Student: Shoot two gold atoms at a surface together instead of one after the other. The energy per atom is the same, so I expect the same number of sputtered atoms per incoming atom. Why would a cluster get a bonus?

Lecturer: Under one premise your expectation holds. We start there and then see what breaks it.

PROBLEM 1. Additive cascades

Lecturer: Let F be the energy deposited per unit depth at the surface, in eV/nm, and let Y be the number of atoms sputtered per impact. One atom deposits F₁. A cluster of n such atoms, each with the speed of the single atom, deposits on the same spot at the same time. Define the per-atom enhancement as

κₙ = (Yₙ/n) / Y₁.

Find κₙ for Y = aF with constant a. Then state what a yield law Y(F) must do to give κₙ > 1.

Solution.

Lecturer: We take as a premise that each atom of the cluster slows down as it would alone. Equal atoms at equal speed then deposit equal amounts, so the cluster deposits nF₁. For the linear law,

Yₙ = a·nF₁, so Yₙ/n = aF₁ = Y₁ and κₙ = 1.

For a general law,

κₙ = Y(nF₁) / [n Y(F₁)].

A bonus requires Y(nF₁) > n Y(F₁): the yield has to grow by more than the factor n when F grows by the factor n.

Student: Why compare at equal speed? I would compare at equal total energy. That seems fairer.

Lecturer: A single atom carrying the whole energy of the cluster moves √n times faster. It deposits some other value F′, and our premises do not tell us F′. Your ratio would mix the change in stopping with the effect of overlap. At equal speed F₁ is common to both beams, and κₙ isolates the overlap.

PROBLEM 2. How fast a hot line emits

Student: Then give me a reason for a yield that grows faster than F. I won't accept a fitted curve.

Lecturer: We take a thermal spike with these premises. At time t = 0 the heat F per unit depth is released on a straight line normal to the surface, with the same F all along the line. The target is cold beforehand, and neither the surface nor the emitted atoms carry heat away. The number density N and the thermal diffusivity D are constant, and the heat content is 3kT per atom. Write Θ = kT. The surface emits Φ₀ exp(−U/Θ) atoms per unit area and time, with constant Φ₀ and emission barrier U.

Find Θ(r,t) at distance r from the line, and the emission rate dY/dt of the whole surface.

Solution.

Lecturer: Heat spreads in the plane around the line as a Gaussian:

Θ(r,t) = F/(12πNDt) · exp[−r²/(4Dt)].

The prefactor follows from energy conservation. The integral of exp[−r²/(4Dt)] over the plane is 4πDt, so the integral of 3NΘ is 3N · F/(12πNDt) · 4πDt = F.

Let τ be the time at which the axis has cooled to Θ = U. Setting r = 0 gives

τ = F/(12πNDU).

With u = r²/(4Dt) we have U/Θ = (t/τ)eᵘ, and the ring area becomes 2πr dr = 4πDt du. Therefore

dY/dt = 4πDΦ₀ t ∫₀^∞ exp[−(t/τ)eᵘ] du.

Substitute w = eᵘ, du = dw/w:

dY/dt = 4πDΦ₀ t E₁(t/τ), where E₁(x) = ∫₁^∞ e^(−xw)/w dw.

Student: At t = 0 your line is infinitely hot. Doesn't the emission blow up?

Lecturer: The flux per area cannot exceed Φ₀, because the exponential is at most 1. The hot area shrinks to zero as t → 0. In the formula E₁ grows like −ln(t/τ), and t ln(t/τ) goes to zero. The rate therefore starts from zero.

PROBLEM 3. The quadratic spike yield

Lecturer: Integrate the rate over time. Find the spike yield as a function of F, and the mean time at which an atom leaves.

Solution.

Lecturer: Put x = t/τ. We need two moments of E₁, and exchanging the order of integration gives both:

∫₀^∞ x E₁(x) dx = ∫₁^∞ dw/w · 1/w² = 1/2,

∫₀^∞ x² E₁(x) dx = ∫₁^∞ dw/w · 2/w³ = 2/3.

The first moment gives the yield:

Y_spike = 4πDΦ₀τ² · 1/2 = 2πDΦ₀τ².

Since τ is proportional to F, this is

Y_spike = bF², with b = Φ₀/(72πN²DU²).

The mean emission time is the ratio of the two moments times τ:

⟨t⟩ = (2/3)/(1/2) · τ = 4τ/3.

Student: You put in an exponential and got a square. With another emission law you would have got another power.

Lecturer: Test that on the temperature field. Multiply F by n, every distance by √n and every time by n. The prefactor keeps its value because F/t is unchanged, and the exponent keeps its value because r²/t is unchanged. Hence

Θ for nF at (√n r, nt) = Θ for F at (r, t).

Each temperature now occupies n times the area and lasts n times as long. If the flux depends on temperature alone and the yield integral converges, the yield grows by n · n = n². The exponential law fixes the value of b, while the square comes from the spreading of heat.

Student: So this scaling needs a line of zero initial width.

Lecturer: Yes. An initial radius held fixed would not grow by √n. Our result stands on the premises of Problem 2.

PROBLEM 4. The enhancement of n overlapping atoms

Lecturer: Now let both contributions act, and take them as additive: Y = aF + bF², with a and b positive. Find κₙ, its bounds, and its limit when the spike term dominates.

Solution.

Student: Let me try. The cluster deposits nF₁, so its yield is

Yₙ = a nF₁ + b n²F₁².

For a strong spike that is n² times the yield of one atom. So the enhancement tends to n².

Lecturer: That is the ratio of yields per impact. The cluster brought n atoms, so divide by n:

Yₙ/n = aF₁ + n bF₁².

Now divide by Y₁ = aF₁ + bF₁² and cancel F₁:

κₙ = (a + n bF₁) / (a + bF₁).

Student: Then the limit is n.

Lecturer: Yes, for bF₁/a → ∞ at fixed n. To see the bounds, define the spike share of the single-atom yield,

s = bF₁/(a + bF₁), which lies between 0 and 1.

Subtracting 1 from κₙ leaves (n − 1)bF₁ in the numerator, so

κₙ = 1 + (n − 1)s.

For n ≥ 2 this gives 1 < κₙ < n. When the two terms of the single-atom yield are equal, s = 1/2 and κₙ = (n + 1)/2.

Student: You have a and b to play with. You could match any dimer measurement between 1 and 2.

Lecturer: One dimer ratio fixes the share, s = κ₂ − 1. After that nothing is free for larger clusters at the same speed. For three atoms the law demands

κ₃ = 1 + (3 − 1)s = 2κ₂ − 1.

A trimer ratio that differs from this contradicts at least one premise.

PROBLEM 5. Au₂⁺ on Au

Lecturer: Apply the result to Au₂⁺ on Au at 20 keV per atom. Here Au₂⁺ means a dimer with one positive charge. The atomic mass is m = 196.97 amu. The target is a model with these assumed parameters:

F₁ = 1 keV/nm
a = 0.01 nm/eV
U = 4 eV
N = 60 nm⁻³
D = 1 nm²/ps
Φ₀ = 150 nm⁻² ps⁻¹

Find the beam energy, the yields and κ₂. Compare the arrival delay of an end-on dimer, whose atoms have an assumed separation d = 0.25 nm, with the mean emission time.

Solution.

Lecturer: Two atoms at 20 keV each make a dimer energy of 40 keV. With a single charge and a start from rest, that takes an accelerating voltage of 40 kV. The reference beam is Au⁺ at 20 keV, which has the same speed.

The spike coefficient is

b = Φ₀/(72πN²DU²) = 1.15 × 10⁻⁵ nm²/eV².

The yield of the single atom has two parts:

linear part: aF₁ = 10
spike part: bF₁² = 11.5
total: Y₁ = 21.5

For the dimer the linear part doubles and the spike part quadruples:

Y₂ = 2aF₁ + 4bF₁² = 66.1 per dimer, or 33.0 per atom.

The enhancement is

κ₂ = (a + 2bF₁)/(a + bF₁) = 1.54.

The spike share is s = 0.535, more than half of the single-atom yield, and κ₂ = 1 + s returns the same enhancement. For a trimer at the same speed the model gives κ₃ = 2.07.

How does the enhancement change when each atom deposits more or less energy per unit depth? The plot shows κ₂ and κ₃ against F₁, with a = 0.01 nm/eV and b = 1.15 × 10⁻⁵ nm²/eV² held fixed. Both curves start near 1 and climb towards their limits n, and they are halfway up at F₁ = a/b = 0.869 keV/nm, where the linear and spike parts of the single-atom yield are equal.

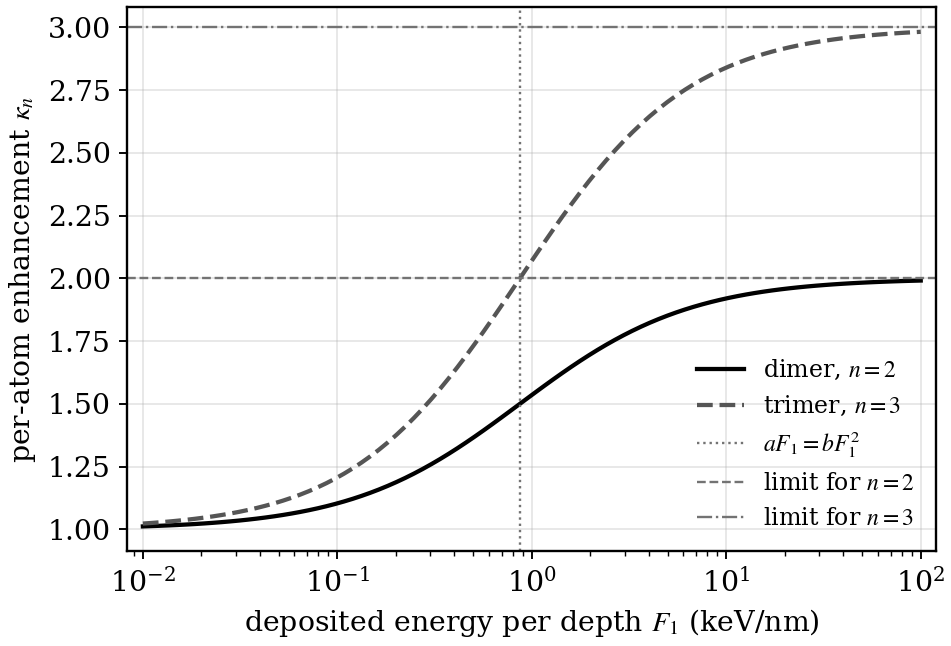

Student: You assumed that both atoms arrive at once. If the dimer comes in end-on, the second one is late.

Lecturer: Compute how late. The speed is

v = √(2ε/m) = 140 km/s, with ε the energy per atom.

The delay is d/v = 1.79 fs. The single-atom spike has τ = F₁/(12πNDU) = 111 fs, so its mean emission time is 4τ/3 = 147 fs. The delay is less than a twentieth of that. Simultaneous arrival remains a premise, and this comparison shows how the two times are ordered in the model.

Student: And if they come in side by side? Their heat need not start on one line.

Lecturer: Then full overlap is the premise you are attacking. Take a simple replacement: a fraction p of the dimers overlaps fully, and in the rest the two spikes are so far apart that they act separately. The mean yield per atom is

p·Y₂/2 + (1 − p)·Y₁.

Division by Y₁ gives

κ = pκ₂ + 1 − p = 1 + ps.

With an assumed p = 0.8, the enhancement falls from 1.54 to 1.43.

Student: So is 1.54 the enhancement of gold?

Lecturer: It is the enhancement of this model, because a, F₁ and the spike parameters were assumed. What carries over to any target that meets the premises is the law:

κₙ = (a + n bF₁)/(a + bF₁).

The linear part pays each atom the same wage alone or in company. The spike part pays each atom n times as much, because n atoms heat n times the area for n times as long.